# Gumbel law for the retention voltage of a sleep-mode SRAM array

In sleep mode, the supply of an SRAM array is lowered while every cell must keep its bit. Let $V_i$ be the retention voltage of cell $i$: the cell holds either bit at any sleep supply at or above $V_i$ and fails below it. An array of $N$ cells without repair keeps all its data when the supply reaches its weakest cell, so its minimum operating voltage is a maximum over cells:

$$V_{\rm arr}=\max(V_1,\dots,V_N).$$

## Premises, conventions and result

The $V_i$ are independent and Gaussian with common mean $m$ and standard deviation $s$. Write $V_i=m+sZ_i$ and $Z_{\max}=(V_{\rm arr}-m)/s$. The standard normal density and distribution function are

$$\varphi(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}},\qquad \Phi(x)=\int_{-\infty}^{x}\varphi(z)\,dz .$$

The upper-tail probability is $1-\Phi(x)=\Phi(-x)$, and $\ln$ is the natural logarithm. A Gumbel law with location $\mu$ and scale $\beta$ has the distribution function $\exp[-e^{-(v-\mu)/\beta}]$.

Define $b$ by

$$N\,\Phi(-b)=1 .$$

At the voltage $m+bs$, the expected number of cells with a higher retention voltage is therefore one. As $N\to\infty$, $\Phi(-b)=1/N\to0$ and so $b\to\infty$.

**Result.** For every fixed real $u$,

$$P\big[b(Z_{\max}-b)\le u\big]\;\to\;\exp(-e^{-u})\qquad(N\to\infty).$$

In voltage terms, $V_{\rm arr}$ is asymptotically Gumbel with location $\mu=m+bs$ and scale $\beta=s/b$. Its median grows, to leading order in $1/b$, by $s/b$ per unit of $\ln N$.

## Route 1: the product of cell probabilities

**Step 1: exact distribution.** The maximum lies at or below $x$ when all $N$ independent cells do:

$$P(Z_{\max}\le x)=\Phi(x)^N=[1-\Phi(-x)]^N .$$

**Step 2: tail near $b$.** Put $x=b+u/b$ and substitute $z=b+w/b$ in the tail integral. Then $dz=dw/b$ and $z^2/2=b^2/2+w+w^2/(2b^2)$, which gives

$$\Phi\!\left(-b-\frac ub\right)=\frac{\varphi(b)}{b}\,J_b(u),\qquad J_b(u)=\int_u^\infty e^{-w-w^2/(2b^2)}\,dw .$$

This is an identity for every $b>0$. At $u=0$ it reads $\Phi(-b)=\varphi(b)J_b(0)/b$. Since $N=1/\Phi(-b)$, the prefactor cancels:

$$N\,\Phi\!\left(-b-\frac ub\right)=\frac{J_b(u)}{J_b(0)} .$$

**Step 3: limit.** The integrand of $J_b$ tends to $e^{-w}$ and is bounded by $e^{-w}$, which is integrable on $[u,\infty)$. By dominated convergence, $J_b(u)\to e^{-u}$ and $J_b(0)\to1$. Hence the expected number of cells above $b+u/b$ tends to $e^{-u}$.

If $Np_N\to r$, then $(1-p_N)^N\to e^{-r}$. With $p_N=\Phi(-b-u/b)$ and $r=e^{-u}$,

$$P\!\left(Z_{\max}\le b+\frac ub\right)\to\exp(-e^{-u}),$$

which is the stated law.

**Step 4: growth of the median.** Let $x_N$ be the median of $Z_{\max}$, so that $N\ln\Phi(x_N)=-\ln2$. Treat $N$ as a continuous variable in this equation and differentiate with respect to $\ln N$:

$$N\ln\Phi(x_N)+N\,\frac{\varphi(x_N)}{\Phi(x_N)}\,\frac{dx_N}{d\ln N}=0 .$$

Therefore

$$\frac{dx_N}{d\ln N}=-\frac{\Phi(x_N)\ln\Phi(x_N)}{\varphi(x_N)} .$$

Write $p=\Phi(-x_N)$. Since $p\to0$, the numerator obeys $-(1-p)\ln(1-p)/p\to1$. The identity of Step 2, with $b$ replaced by $x_N$ and $u=0$, gives $p/\varphi(x_N)=J_{x_N}(0)/x_N$, where $J_{x_N}(0)\to1$.

The median of the limiting law solves $\exp(-e^{-u})=1/2$, so $u=-\ln\ln2$. Step 3 thus gives $b(x_N-b)\to-\ln\ln2$, and in particular $x_N/b\to1$. Collecting the factors,

$$b\,\frac{dx_N}{d\ln N}\to1 .$$

Multiplication by $s$ turns this into a voltage slope of $s/b$ to leading order.

## Route 2: exponential waiting times and a change of variable

**Step 1: map the cells to exponential variables.** Since $\Phi(-Z_i)$ is uniform on $(0,1)$, the variable

$$Y_i=-\ln\Phi(-Z_i)$$

satisfies $P(Y_i>y)=e^{-y}$ for $y\ge0$. The map from $Z_i$ to $Y_i$ is increasing. Let $g$ be its inverse, defined by $\Phi(-g(y))=e^{-y}$. Then

$$Z_{\max}=g(Y_{\max}),\qquad g(\ln N)=b .$$

**Step 2: find the law of $Y_{\max}$.** Regard the $Y_i$ as the lifetimes of $N$ independent items. While $k$ items remain, the wait for the next one to expire is exponential with rate $k$, independent of the past, because exponential lifetimes have no memory. The last expiry occurs after all these waits, so $Y_{\max}$ is the sum of independent exponential variables with rates $N,N-1,\dots,1$. A wait of rate $k$ has the moment generating function $k/(k-t)$, and for $t<1$

$$\big\langle e^{tY_{\max}}\big\rangle=\prod_{k=1}^{N}\frac{k}{k-t}=\frac{\Gamma(N+1)\,\Gamma(1-t)}{\Gamma(N+1-t)} .$$

Set $G_N=Y_{\max}-\ln N$. This multiplies the function by $N^{-t}$. Because $N^{-t}\,\Gamma(N+1)/\Gamma(N+1-t)\to1$,

$$\big\langle e^{tG_N}\big\rangle\to\Gamma(1-t)\qquad(|t|<1).$$

For a Gumbel variable $G$ with location 0 and scale 1, the substitution $\xi=e^{-u}$ gives

$$\big\langle e^{tG}\big\rangle=\int_{-\infty}^{\infty}e^{tu}e^{-u}\exp(-e^{-u})\,du=\int_0^\infty \xi^{-t}e^{-\xi}\,d\xi=\Gamma(1-t).$$

The limits agree on an open interval around $t=0$. By the continuity theorem for moment generating functions, $G_N$ converges in distribution to $G$.

**Step 3: bound the Gaussian hazard.** Define $h(x)=\varphi(x)/\Phi(-x)$. For $x>0$ consider two differences and their derivatives:

$$\frac{d}{dx}\left[\frac{\varphi(x)}{x}-\Phi(-x)\right]=-\frac{\varphi(x)}{x^2},$$

$$\frac{d}{dx}\left[\Phi(-x)-\frac{x\,\varphi(x)}{1+x^2}\right]=-\frac{2\varphi(x)}{(1+x^2)^2}.$$

Both differences decrease and tend to zero as $x\to\infty$, so both are positive. Rearranged, this means

$$x<h(x)<x+\frac1x ,$$

and hence $h(x)/x\to1$.

**Step 4: linearise the map back to voltage.** Differentiating $\Phi(-g)=e^{-y}$ gives

$$g'(y)=\frac{\Phi(-g)}{\varphi(g)}=\frac1{h(g)} .$$

Fix $\kappa>0$ and take $N$ so large that $b^2>2\kappa$. Wherever $g>0$, Step 3 gives $0<g\,g'(y)=g/h(g)<1$, so that $0<d(g^2)/dy<2$. Starting from $g(\ln N)=b$, we find that $g$ stays positive and $|g^2-b^2|\le2\kappa$ throughout $|y-\ln N|\le\kappa$. On this interval $g/b\to1$ uniformly, so $b\,g'(y)=b/h(g)\to1$ uniformly. Integration from $\ln N$ gives

$$b\,[g(\ln N+t)-b]\to t\qquad\text{uniformly for }|t|\le\kappa .$$

Now insert $t=G_N$. Since $G_N$ converges in distribution and the map converges uniformly on every bounded interval to the identity, the extended continuous mapping theorem gives

$$b(Z_{\max}-b)=b\,[g(\ln N+G_N)-b]\to G\quad\text{in distribution.}$$

This is again the stated law.

**Step 5: growth of the median.** Let $c_N$ be the median of $G_N$. The limiting distribution function is continuous and strictly increasing, so $c_N\to-\ln\ln2$. An increasing map carries medians to medians, so $x_N=g(\ln N+c_N)$. For an array enlarged by a fixed integer factor $r$,

$$x_{rN}=g(\ln N+\ln r+c_{rN}).$$

Apply Step 4 to both medians, with $b$ belonging to the original $N$. The constants cancel in the limit:

$$b\,(x_{rN}-x_N)\to\ln r .$$

The median voltage rises by $(s/b)\ln r$ to leading order, which is $s/b$ per unit of $\ln N$.

## What each route assumes

Both routes use independent cells with a common distribution, an array value set by the weakest cell, and the limit $N\to\infty$. If all cells of one array share a random offset $D$ but are independent once $D$ is given, both derivations apply at fixed $D$ with $m$ replaced by $m+D$.

| | Route 1 | Route 2 |
|---|---|---|
| Use of independence | product of probabilities | independent exponential lifetimes |
| Use of the Gaussian | explicit tail integral | hazard $h(x)$ |
| Limit theorem | dominated convergence | continuity theorem and extended continuous mapping |
| Size of the array in the median step | continuous $N$ | fixed integer factor $r$ |

**Route 1 needs the Gaussian form in the upper tail.** Suppose the standardised distribution function equals $\Phi(x)$ for $x$ above some fixed $x_0$ and has another form below it. For any fixed $u$, the point $b+u/b$ eventually exceeds $x_0$, and Steps 1 to 3 are unchanged. The median also moves above $x_0$, so Step 4 is unchanged too.

**Route 2 needs the hazard to approach $x$.** Replace $\Phi$ by a distribution function $F$ with a continuous positive density $f$ on the real line, and define $b$ by $N[1-F(b)]=1$. Let $h=f/(1-F)$ satisfy $h(x)/x\to1$. Then $g/h(g)\to1$, so that eventually $g/h(g)<3/2$. Replacing the bound $2\kappa$ by $3\kappa$ in Step 4 leaves the rest of the argument intact.

## Numbers for the array

Take a 512 kb array, with 1 kb equal to $2^{10}$ bits. It has $N=2^{19}$, or 524288, cells. The model assumes a mean cell retention voltage of 120 mV and a standard deviation of 20 mV. The voltages below belong to this model.

Solving $N\Phi(-b)=1$ gives $b$ = 4.621. The Gumbel location is 212.4 mV and the scale is 4.33 mV.

Let $q$ be the required probability that the whole array retains its data. Inverting the Gumbel law gives the sleep supply

$$V_q=m+s\left[b-\frac{\ln(-\ln q)}{b}\right].$$

The product law of Route 1 gives instead $V_q=m+s\,x_q$, where $\Phi(-x_q)=1-q^{1/N}$. The two supplies are:

| Probability $q$ | Gumbel law (mV) | Product law (mV) |
|---|---|---|
| 1/2 | 214.01 | 213.93 |
| 0.99 | 232.33 | 229.97 |

In both rows the Gumbel supply is the higher one. The difference is 0.077 mV at the median and 2.4 mV at $q$ = 0.99.

Step 3 of Route 1, which replaces the product law by its Gumbel limit, is illustrated by the probability $1-q$ of data loss against the sleep supply, with $N$ = 524288, $m$ = 120 mV and $s$ = 20 mV held fixed. The two curves nearly coincide around the median and separate towards high supplies, where the Gumbel law overstates the probability of loss. The horizontal line marks $q$ = 0.99, and its crossings with the curves are the two supplies in the last row of the table.

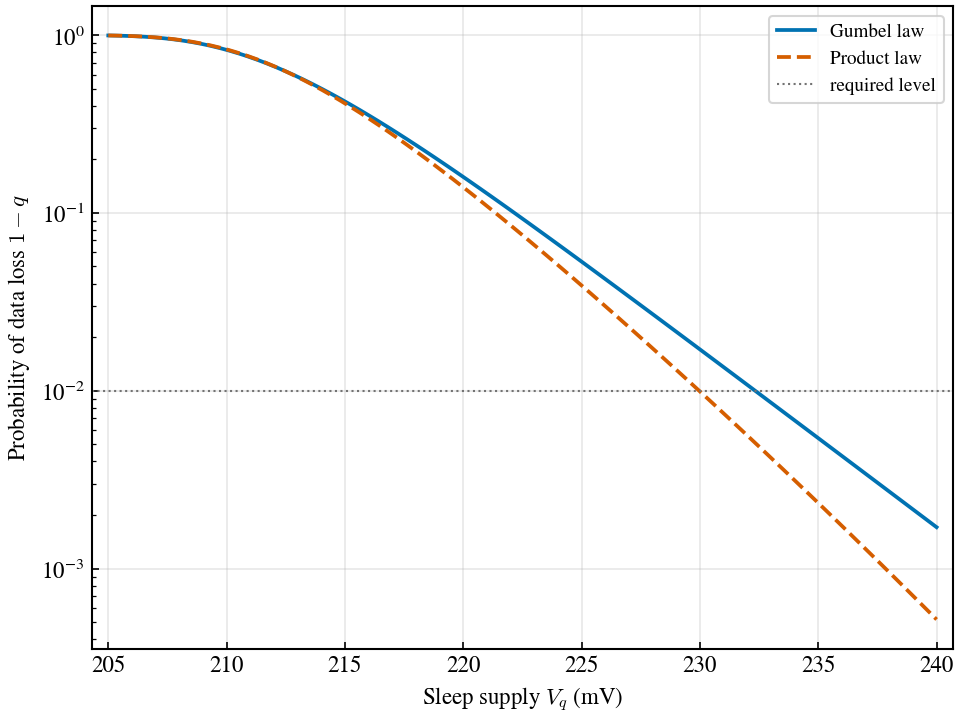

Doubling the number of cells raises the median by $(s/b)\ln2$ = 3.00 mV according to the leading-order rule. The product law gives 2.79 mV.

**Keep the defining equation for $b$.** The identity of Route 1 at $u=0$ gives

$$2\ln N-b^2=2\ln(b\sqrt{2\pi})-2\ln J_b(0).$$

Since $J_b(0)\to1$, it follows that $\sqrt{2\ln N}/b\to1$, while $b(\sqrt{2\ln N}-b)$ grows as $\ln(b\sqrt{2\pi})$. Replacing $b$ by $\sqrt{2\ln N}$ in the location therefore causes a shift that grows without bound when measured in units of the scale $s/b$. For this array the shift is 10.2 mV, which exceeds the Gumbel scale.